Surface potential of the silicon in the field-collapse limit on trapped-hole voltage shift

STATEMENT

An oxide of thickness t and permittivity ε lies between a gate and n-type silicon. Holes are trapped in a sheet at distance x from the silicon, with charge Q per unit area. The bulk of the silicon is grounded. The gate is held at a positive bias V, measured from the flat-band voltage of the uncharged oxide. Holes freed in the oxide between sheet and gate reach the sheet by drift alone, so the supply stops when the field in that region falls to zero.

If the silicon surface stays at ground potential, the supply stops at

Q₀ = εV/x,

and the limiting voltage shift is

ΔV₀ = −V(t − x)/x.

The assumption examined here is the rigid ground: zero potential at the silicon surface as well as in the bulk. When it is dropped, the surface potential ψ_s takes part of the bias, and the limit becomes

ΔV_L = −(V − ψ_L)(t − x)/x,

where ψ_L is the surface potential at the moment of collapse. The first correction is

δ = +ψ₀(t − x)/x, with ψ₀ = ψ_s(Q₀).

It reduces the magnitude of the shift by the fraction ψ₀/V. For t = 100 nm, x = 5 nm and V = 0.5 V, the model below gives ΔV₀ = −9.50 V and δ = +3.56 V, a reduction by 37.4 %.

PREMISES AND SIGNS

The field F counts as positive when it points from gate to silicon. F_g is its value between gate and sheet, and F_s its value between sheet and silicon. The shift ΔV is the change in gate bias, caused by Q, that is needed to keep the silicon in a given state of charge.

Four premises hold throughout:

1. Trapped holes do not escape, and there are enough traps to hold the limiting charge.
2. Mobile carriers in the oxide add no space charge, and there are no interface charges.
3. The electrons in the silicon are in equilibrium and form a classical Boltzmann gas. The donors are uniform and fully ionised, and minority holes are left out.
4. The gate is a metal.

WHERE THE ASSUMPTION ENTERS

Gauss's law at the sheet gives F_s = F_g + Q/ε. The bias is the sum of the potential drops from the gate to the silicon bulk:

V = (t − x)F_g + xF_s + ψ_s = tF_g + xQ/ε + ψ_s.

The rigid ground enters at this point, as ψ_s = 0. It then follows that

F_g = (V − xQ/ε)/t,

which vanishes at Q = Q₀.

The conversion from charge to shift does not use the assumption. For a fixed state of the silicon, both ψ_s and F_s are fixed. Adding Q lowers F_g by Q/ε across the distance t − x, so

ΔV = −Q(t − x)/ε.

The surface potential therefore changes the charge at which the supply stops, but not the shift produced by each unit of charge.

The sheet itself may be spread out without changing either formula, provided that x is the centroid of the charge and the whole distribution lies on the silicon side of the region where the field collapses. For a charge density ρ(s) at distance s from the silicon, the potential drop across the oxide at collapse is ∫ sρ(s) ds/ε = xQ/ε. The shift is −∫ (t − s)ρ(s) ds/ε = −Q(t − x)/ε. Both depend on the distribution through Q and x alone.

PROOF OF THE CORRECTED LIMIT

The silicon carries a negative charge of magnitude Q_s = εF_s = Q + εF_g. Its surface potential is an increasing function ψ_s(Q_s), so the potential balance reads

V = tF_g + xQ/ε + ψ_s(Q + εF_g).

Differentiation at fixed V, with a prime for the derivative with respect to charge, gives

dF_g/dQ = −(x/ε + ψ_s′)/(t + εψ_s′) < 0.

Trapping thus lowers the gate-side field steadily until it reaches zero. At that point Q_s = Q, and the limiting charge Q_L obeys

V = xQ_L/ε + ψ_s(Q_L).

Solving for the charge in the first term gives Q_L = ε(V − ψ_L)/x. Multiplication by −(t − x)/ε gives the stated ΔV_L.

To isolate the first correction, write λψ_s in place of ψ_s. The value λ = 0 is the rigid ground, and λ = 1 is the silicon. The condition becomes

Q = Q₀ − λ(ε/x)ψ_s(Q).

Insert Q = Q₀ + λQ₁ + λ²Q₂ + … and compare powers of λ:

Q₁ = −(ε/x)ψ₀,
Q₂ = (ε/x)²ψ₀ψ_s′(Q₀).

The term Q₁ changes the shift by −Q₁(t − x)/ε = ψ₀(t − x)/x, which is δ. The second term has r times the magnitude of the first, with

r = (ε/x)ψ_s′(Q₀),

and has the opposite sign.

SURFACE POTENTIAL OF THE SILICON

Let z be the depth into the silicon, ψ(z) the potential relative to the bulk, N_D the donor density, ε_Si the permittivity and q the elementary charge. With U = k_BT/q, the electron density is N_D exp(ψ/U), and Poisson's equation is

d²ψ/dz² = (qN_D/ε_Si)[exp(ψ/U) − 1].

Multiply by dψ/dz and integrate from the bulk, where ψ and its slope vanish:

(1/2)(dψ/dz)² = (qN_D/ε_Si){U[exp(ψ/U) − 1] − ψ}.

At the surface ε_Si|dψ/dz| = Q_s. With u = ψ_s/U this gives

Q_s² = 2ε_Si N_D k_BT (e^u − 1 − u).

The right-hand side increases with u for u > 0, so each charge has one positive surface potential. For the first correction, u₀ = ψ₀/U is the positive root of

e^(u₀) − 1 − u₀ = A₀, with A₀ = Q₀²/(2ε_Si N_D k_BT).

Differentiation of the charge relation gives the factor r:

r = (2U/V) A₀/(e^(u₀) − 1).

Since A₀ = e^(u₀) − 1 − u₀ is less than e^(u₀) − 1, it follows that r < 2U/V. For V > 2U the second term of the expansion is therefore smaller than the first by more than the ratio V/(2U).

SIZE IN THE 100 nm OXIDE

The temperature is 300 K. The relative permittivity of silicon is 11.7 (compiled value at 300 K, Ioffe Institute). The relative permittivity of the oxide is assumed to be 3.9, and the donor density is assumed to be 10¹⁶ cm⁻³. The numerical results belong to this model.

Step 1: rigid ground. The limiting charge corresponds to Q₀/q = 2.16 × 10¹² cm⁻² trapped holes. The limiting shift is ΔV₀ = −9.50 V.

Step 2: surface potential at that charge. The parameters are U = 25.9 mV and A₀ = 1390. The root is u₀ = 7.24, so ψ₀ = 0.187 V.

Step 3: first correction. The geometric factor (t − x)/x is 19. It turns ψ₀ into δ = +3.56 V, and the corrected limit is ΔV₀ + δ = −5.94 V.

Step 4: full solution. The unexpanded condition can be written as

u + (V/U)√[(e^u − 1 − u)/A₀] = V/U.

Its root gives ψ_L = 0.166 V, Q_L/q = 1.44 × 10¹² cm⁻² and ΔV_L = −6.34 V. The full reduction is 33.3 % of the rigid limit, against 37.4 % from the first correction. The first correction overshoots because it evaluates the surface potential at Q₀, while collapse occurs at the smaller charge Q_L.

The second term accounts for most of this difference. Here r = 0.103, and including that term gives a limit of −6.31 V.

The Boltzmann premise can be checked for consistency. The surface electron density at Q₀ is N_D exp(u₀) = 1.40 × 10¹⁹ cm⁻³. This is below an assumed effective density of states of 3 × 10¹⁹ cm⁻³, so the Fermi level at the surface lies below the conduction-band edge.

The rigid-ground limit ΔV₀ is compared with the first-order limit ΔV₀ + δ and the full limit ΔV_L as the bias V varies, with t = 100 nm, x = 5 nm, N_D = 10¹⁶ cm⁻³ and a temperature of 300 K held fixed. At every bias shown the rigid ground overstates the magnitude of the shift, while the first correction takes away too much, so the full limit lies between the two.

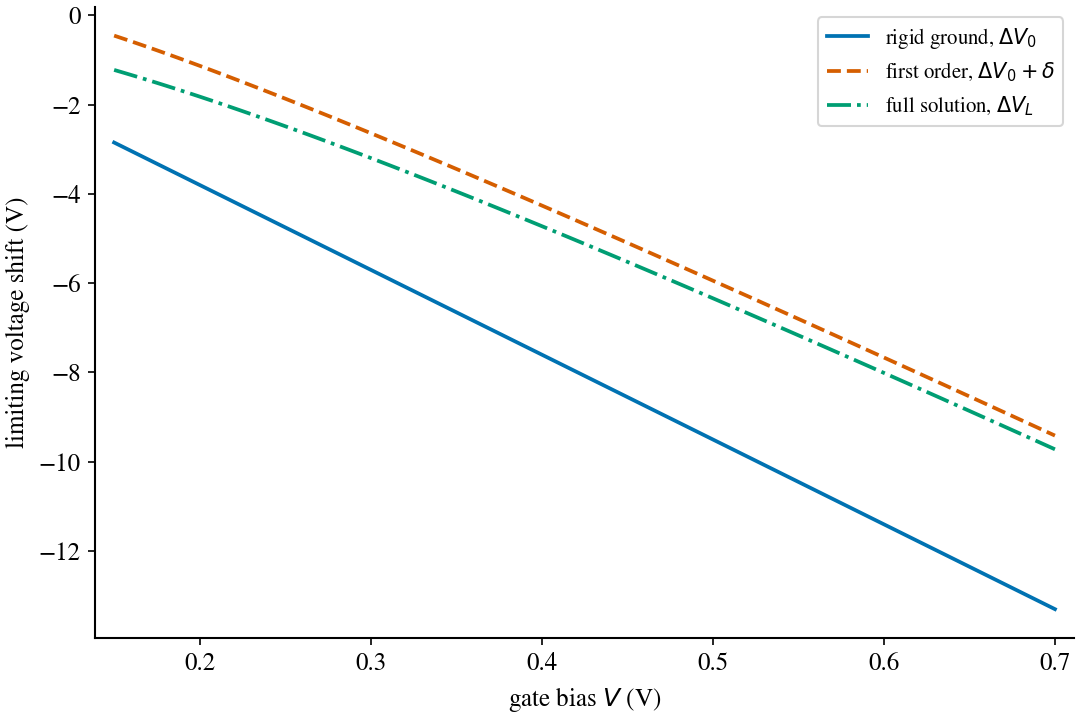

DEPENDENCE ON DOPING

At fixed bias and geometry Q₀ is fixed, and A₀ is inversely proportional to N_D. Because e^u − 1 − u increases with u, heavier doping lowers ψ₀ and brings the limit closer to the rigid one. Three assumed donor densities give:

N_D = 10¹⁵ cm⁻³: ψ₀ = 0.247 V; first-order limit −4.81 V; full limit −5.37 V.

N_D = 10¹⁶ cm⁻³: ψ₀ = 0.187 V; first-order limit −5.94 V; full limit −6.34 V.

N_D = 10¹⁷ cm⁻³: ψ₀ = 0.129 V; first-order limit −7.06 V; full limit −7.30 V.

DEPENDENCE ON BIAS AND THICKNESS

The fractional correction ψ₀/V does not contain t, because Q₀ depends on x and V but not on the total oxide thickness. The correction in volts does contain t, through the factor (t − x)/x.

Within the Boltzmann model the fractional correction vanishes as V grows without bound. For u > 0 the exponential series gives e^u − 1 − u > u³/6, hence u₀ < (6A₀)^(1/3). Since A₀ is proportional to V², this bound on u₀ grows as V^(2/3), and the bound on ψ₀/V falls as V^(−1/3). The rigid-ground formula is thus the high-bias limit of the model.